\section*{How far does water vapour climb against a nitrogen purge?}

Nitrogen flows down a round pipe into a wet scrubber, and water vapour diffuses from the scrubber back up the pipe. The question is how fast the vapour concentration falls with distance upstream. A uniform velocity gives one decay constant; the parabolic velocity profile gives a smaller one. At each pause, write down your prediction before you read on.

\subsection*{Premises and conventions}

\begin{itemize}
\item The pipe is straight and circular, with radius $a$. The axial coordinate $z$ increases in the flow direction, so upstream means $z\to-\infty$.
\item The flow is laminar, steady and fully developed, with mean velocity $U>0$. Buoyancy is left out.
\item The vapour is dilute, so it does not alter the flow. Its diffusivity $D$ is constant.
\item The wall neither absorbs nor releases vapour, and the incoming nitrogen is dry.
\item The concentration $c$ is steady, and upstream of the scrubber it is a sum of separable modes that vanish as $z\to-\infty$.
\end{itemize}

Let $\rho=r/a$. The velocity is $Uv$, with
\begin{equation}
v(\rho)=2(1-\rho^2),\qquad \mathrm{Pe}=\frac{Ua}{D}.
\end{equation}
The P\'eclet number uses the radius. Angle brackets denote the average over the cross-section,
\begin{equation}
\langle g\rangle=\frac1\pi\int_0^{2\pi}\!\!\int_0^1 g\,\rho\,d\rho\,d\theta ,
\end{equation}
which gives $\langle v\rangle=1$. Conservation of vapour reads
\begin{equation}
Uv\,\frac{\partial c}{\partial z}=D\left(\frac{\partial^2c}{\partial z^2}+\frac1{a^2}\nabla^2c\right),
\qquad \left.\frac{\partial c}{\partial\rho}\right|_{\rho=1}=0,
\end{equation}
where $\nabla$ acts in the scaled cross-section.

\subsection*{Step 1: turn the decay into an eigenvalue problem}

\textbf{Pause.} Which trial form separates the axial from the transverse dependence?

Because the coefficients do not depend on $z$, try $c=f(\rho,\theta)\,e^{kz}$ and set $\kappa=ka$. Multiplying the conservation equation by $a^2/D$ gives
\begin{equation}
\nabla^2 f=(\kappa\,\mathrm{Pe}\,v-\kappa^2)f,\qquad \left.\frac{\partial f}{\partial\rho}\right|_{\rho=1}=0 .
\label{mode}
\end{equation}
For plug flow, $v=1$, a constant $f$ solves this with $\kappa=\mathrm{Pe}$, or $k=U/D$. That is the reference value.

For the parabolic profile, first check that $\kappa$ is real. Multiply (\ref{mode}) by $f^*$, average, and integrate by parts, using the wall condition:
\begin{equation}
\kappa^2\langle|f|^2\rangle-\kappa\,\mathrm{Pe}\langle v|f|^2\rangle-\langle|\nabla f|^2\rangle=0 .
\end{equation}
The coefficients are real. A decaying mode has $\kappa\neq0$, and the discriminant $\mathrm{Pe}^2\langle v|f|^2\rangle^2+4\langle|f|^2\rangle\langle|\nabla f|^2\rangle$ is positive, so $\kappa$ is real. Decay upstream then requires $\kappa>0$.

The steady upstream decay constant is defined as the smallest positive $k$ among these modes. If its mode has nonzero amplitude, that mode governs the field far upstream.

\subsection*{Step 2: show that the slowest mode exists and find its side of plug flow}

For real $\kappa$, let $\mu(\kappa)$ be the lowest eigenvalue of $-\nabla^2+\kappa\,\mathrm{Pe}\,v-\kappa^2$ with zero normal derivative at the wall. The minimum principle gives
\begin{equation}
\mu(\kappa)=\min_{\langle f^2\rangle=1}\left[\langle|\nabla f|^2\rangle+\kappa\,\mathrm{Pe}\langle vf^2\rangle\right]-\kappa^2 .
\label{min}
\end{equation}
A mode exists at $\kappa$ when some eigenvalue of this operator is zero.

\textbf{Pause.} For fixed $f$, the bracket is a straight line in $\kappa$. What shape does the minimum over many straight lines have?

It is concave. Subtracting $\kappa^2$ makes $\mu$ strictly concave. Three further facts fix its zeros:
\begin{itemize}
\item At $\kappa=0$ the minimiser is $f=1$, so $\mu(0)=0$.
\item First-order perturbation theory about $f=1$ gives $\mu'(0)=\mathrm{Pe}\langle v\rangle=\mathrm{Pe}>0$.
\item The trial function $f=1$ gives $\mu(\kappa)\le\kappa(\mathrm{Pe}-\kappa)$, which is negative for $\kappa>\mathrm{Pe}$.
\end{itemize}
Hence $\mu$ rises from zero and crosses zero once more, at a single positive value $\kappa_1$. For $0<\kappa<\kappa_1$ the lowest eigenvalue is positive, so every eigenvalue is positive and no mode exists there. Thus $k=\kappa_1/a$ is the required decay constant. The lowest eigenfunction is nondegenerate and has one sign; being nondegenerate in a rotationally symmetric problem, it depends on $\rho$ alone.

\textbf{Pause.} Put $\kappa=\kappa_1$ into the trial bound. What follows?

The result is $0\le\kappa_1(\mathrm{Pe}-\kappa_1)$. Equality would make the constant function a minimiser and therefore a solution of (\ref{mode}). That would require $\kappa_1\mathrm{Pe}\,v-\kappa_1^2$ to vanish at every radius, which a varying $v$ forbids. Therefore
\begin{equation}
k<\frac UD\qquad\text{for every }\mathrm{Pe}>0 .
\label{ineq}
\end{equation}
Under the stated premises, plug flow overestimates the decay and hence the purge protection. The remaining task is to find by how much.

\subsection*{Step 3: read the decay constant as a weighted velocity}

\textbf{Pause.} What happens if you average (\ref{mode}) over the cross-section?

The average of $\nabla^2f$ is proportional to the flux through the wall, which is zero. Dividing the rest by $\kappa>0$ leaves
\begin{equation}
\kappa=\mathrm{Pe}\,\frac{\langle vf\rangle}{\langle f\rangle},
\qquad\text{or}\qquad
k=\frac UD\,\frac{\langle vf\rangle}{\langle f\rangle}.
\label{weighted}
\end{equation}
The decay constant is the concentration-weighted mean velocity divided by $D$. A uniform $f$ returns $U/D$, so the correction comes from the transverse variation of $f$.

\subsection*{Step 4: set up the small-P\'eclet expansion}

Write $\varepsilon=\mathrm{Pe}^2$ and $\kappa=\mathrm{Pe}\,\lambda$. Equation (\ref{mode}) becomes
\begin{equation}
\nabla^2f=\varepsilon(\lambda v-\lambda^2)f .
\label{scaled}
\end{equation}
A power series in $\varepsilon$ needs justification. Let $M(\lambda,\varepsilon)$ be the lowest eigenvalue of $-\nabla^2+\varepsilon(\lambda v-\lambda^2)$. At $\varepsilon=0$ it is zero and simple, and the added term is bounded and analytic in both parameters. Hence $M$ is analytic near $\varepsilon=0$ and can be written $M=\varepsilon g(\lambda,\varepsilon)$, with
\begin{equation}
g(\lambda,0)=\langle\lambda v-\lambda^2\rangle=\lambda-\lambda^2 .
\end{equation}
At $\lambda=1$ this vanishes, while its derivative with respect to $\lambda$ is $-1$. The implicit function theorem therefore gives an analytic root $\lambda(\varepsilon)$ with $\lambda(0)=1$. Since Step 2 found a single positive zero of $\mu$, this root is $\kappa_1/\mathrm{Pe}$. The eigenfunction is analytic too, so
\begin{equation}
\lambda=1+\varepsilon\lambda_1+\varepsilon^2\lambda_2+O(\varepsilon^3),\qquad
f=1+\varepsilon f_1+\varepsilon^2f_2+O(\varepsilon^3).
\end{equation}
Normalise $f$ to 1 on the axis, so that $f_1$ and $f_2$ vanish there.

The variable $s=\rho^2$ shortens the algebra. For a function of $s$,
\begin{equation}
\nabla^2f=4\frac{d}{ds}\left(s\frac{df}{ds}\right),\qquad
\langle f\rangle=\int_0^1f\,ds,\qquad v=2(1-s).
\end{equation}

\subsection*{Step 5: find the transverse profile}

\textbf{Pause.} Is the vapour richer near the axis or near the wall?

At order $\varepsilon$, insert $\lambda=1$ and $f=1$ on the right of (\ref{scaled}):
\begin{equation}
4\frac{d}{ds}\left(s\frac{df_1}{ds}\right)=v-1=1-2s .
\end{equation}
Integrate from the axis, where regularity makes $s\,df_1/ds$ vanish:
\begin{equation}
4s\frac{df_1}{ds}=s-s^2,\qquad \frac{df_1}{ds}=\frac{1-s}{4}.
\end{equation}
This derivative vanishes at $s=1$, as the wall condition demands. A second integration gives
\begin{equation}
f_1=\frac s4-\frac{s^2}{8}.
\end{equation}
Because $f_1$ increases from axis to wall, the vapour is richer near the wall. There the gas moves more slowly, so the weighted velocity in (\ref{weighted}) falls below $U$.

\subsection*{Step 6: obtain the leading correction}

Subtract 1 from the velocity ratio in (\ref{weighted}):
\begin{equation}
\lambda-1=\frac{\langle(v-1)f\rangle}{\langle f\rangle}.
\label{shift}
\end{equation}

\textbf{Pause.} Which part of $f$ first contributes to the numerator?

The constant part drops out, because $\langle v-1\rangle=0$. To leading order the denominator is 1, so
\begin{align}
\lambda_1&=\int_0^1(1-2s)\left(\frac s4-\frac{s^2}{8}\right)ds\nonumber\\
&=\int_0^1\left(\frac s4-\frac{5s^2}{8}+\frac{s^3}{4}\right)ds\nonumber\\
&=\frac18-\frac5{24}+\frac1{16}=-\frac1{48}.
\end{align}
With $k=\kappa_1/a=(U/D)\lambda$, this establishes
\begin{equation}
\boxed{k=\frac UD\left[1-\frac{\mathrm{Pe}^2}{48}+O(\mathrm{Pe}^4)\right],\qquad \mathrm{Pe}=\frac{Ua}{D}.}
\label{result}
\end{equation}
If the P\'eclet number is instead built on the diameter, it is twice as large and the denominator 48 becomes 192.

\subsection*{Step 7: check the coefficient by another route}

The slowest mode has one sign, so (\ref{scaled}) may be divided by $f$.

\textbf{Pause.} What is the average of $(\nabla^2f)/f$ after integration by parts?

The wall term vanishes, and differentiating $1/f$ supplies a positive square:
\begin{equation}
\left\langle\frac{|\nabla f|^2}{f^2}\right\rangle=\varepsilon\lambda(1-\lambda).
\end{equation}
The leading part of the left side is $\varepsilon^2\langle|\nabla f_1|^2\rangle$. Since $|\nabla f_1|^2=4s(df_1/ds)^2$,
\begin{equation}
\langle|\nabla f_1|^2\rangle=\int_0^1\frac{s(1-s)^2}{4}\,ds=\frac1{48}.
\end{equation}
The leading part of the right side is $-\varepsilon^2\lambda_1$. Equating the two again gives $\lambda_1=-1/48$, and the square explains the sign.

\subsection*{Step 8: find the next term}

The coefficient of $\mathrm{Pe}^4$ will show how the truncation acts in the illustration. To first order in $\varepsilon$,
\begin{equation}
\lambda v-\lambda^2=(1-2s)+\varepsilon\lambda_1(v-2)+O(\varepsilon^2)
=(1-2s)+\frac{\varepsilon s}{24}+O(\varepsilon^2).
\end{equation}
The order-$\varepsilon^2$ part of (\ref{scaled}) is therefore
\begin{equation}
4\frac{d}{ds}\left(s\frac{df_2}{ds}\right)=(1-2s)f_1+\frac s{24}
=\frac{7s}{24}-\frac{5s^2}{8}+\frac{s^3}{4}.
\end{equation}
Two integrations, with regularity and $f_2=0$ on the axis, yield
\begin{equation}
\frac{df_2}{ds}=\frac{7s}{192}-\frac{5s^2}{96}+\frac{s^3}{64},\qquad
f_2=\frac{7s^2}{384}-\frac{5s^3}{288}+\frac{s^4}{256}.
\end{equation}
The derivative vanishes at the wall, because $7-10+3=0$ over the common denominator 192.

\textbf{Pause.} In (\ref{shift}), which two products now contribute at order $\varepsilon^2$?

One comes from $f_2$ in the numerator, the other from $f_1$ in the denominator. With $\langle(1-2s)f_2\rangle=-11/(20\cdot576)$ and $\langle f_1\rangle=1/12$,
\begin{equation}
\lambda_2=\langle(1-2s)f_2\rangle-\lambda_1\langle f_1\rangle
=-\frac{11}{20\cdot576}+\frac1{576}=\frac{1}{1280}.
\end{equation}
The next term in the bracket of (\ref{result}) is $+\mathrm{Pe}^4/1280$. It gives back part of the reduction.

The decay constant falls further below the plug-flow value as $\mathrm{Pe}$ grows, and the two truncated series part on either side of the numerical solution: the $\mathrm{Pe}^2$ formula falls too low, while the $\mathrm{Pe}^4$ formula stays too high. Plotted is $\lambda=kD/U$ for the parabolic profile, which depends on $\mathrm{Pe}$ alone; the numerical solution takes $f$ in (\ref{scaled}) as a cubic polynomial in $s$.

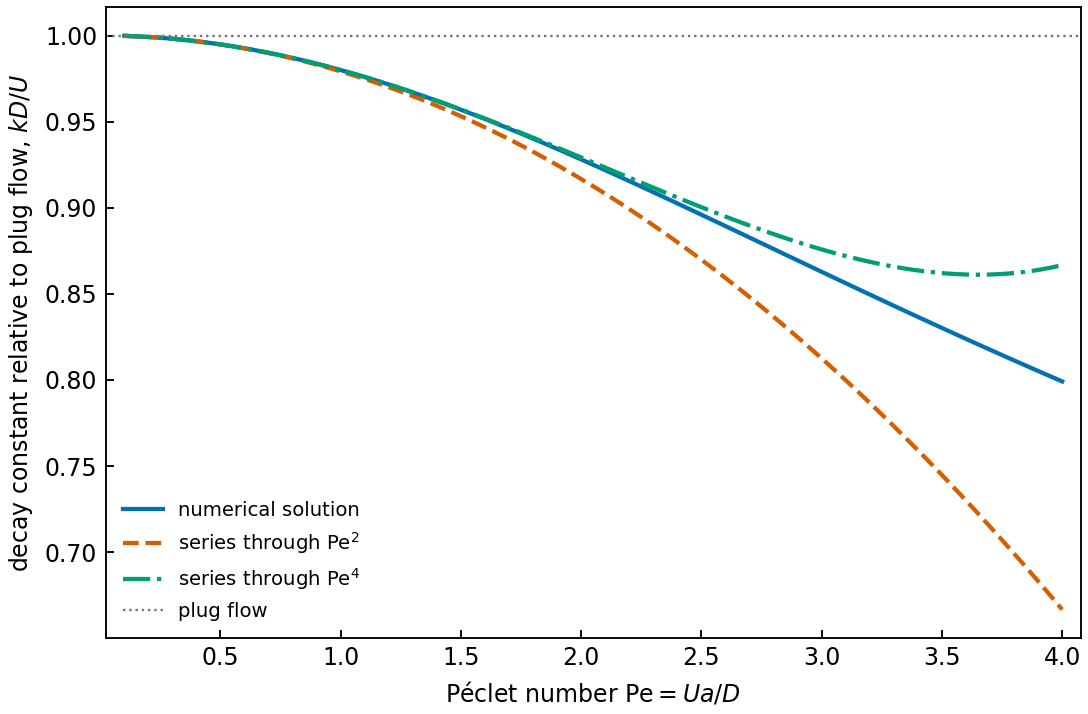

\subsection*{Numerical illustration: a scrubber inlet}

Take a scrubber inlet of inner diameter 25 mm, with nitrogen at a mean velocity of 3 mm/s. The model uses an assumed diffusivity of water vapour in nitrogen of 0.250 cm$^2$/s. The radius is 12.5 mm, the volume flow is 1.47 cm$^3$/s, and $\mathrm{Pe}=$ 1.50.

Compare two stations 100 mm apart, both far enough upstream that the slowest mode alone describes the field. The ratio of the upstream to the downstream mean concentration is $e^{-kL}$, where $L$ is their separation.

\textbf{Pause.} The correction multiplies $k$. How does it act on the concentration ratio?

It acts in the exponent:
\begin{itemize}
\item Plug flow gives $k=$ 120 m$^{-1}$ and a ratio of 6.14 × 10⁻⁶.
\item Equation (\ref{result}), cut after $\mathrm{Pe}^2$, lowers $k$ by 4.69 \% to 114 m$^{-1}$. The ratio becomes 1.08 × 10⁻⁵, which is 1.76 times the plug-flow value.
\item With the $\mathrm{Pe}^4$ term included, $k=$ 115 m$^{-1}$ and the ratio is 1.03 × 10⁻⁵, or 1.67 times the plug-flow value.
\end{itemize}
To reach the ratio that plug flow promises over 100 mm, the $\mathrm{Pe}^2$ formula requires 4.92 mm of additional pipe. These figures belong to the model with the assumed diffusivity. The direction of the change follows from (\ref{ineq}): the parabolic profile lets more water vapour reach the upstream station than plug flow predicts.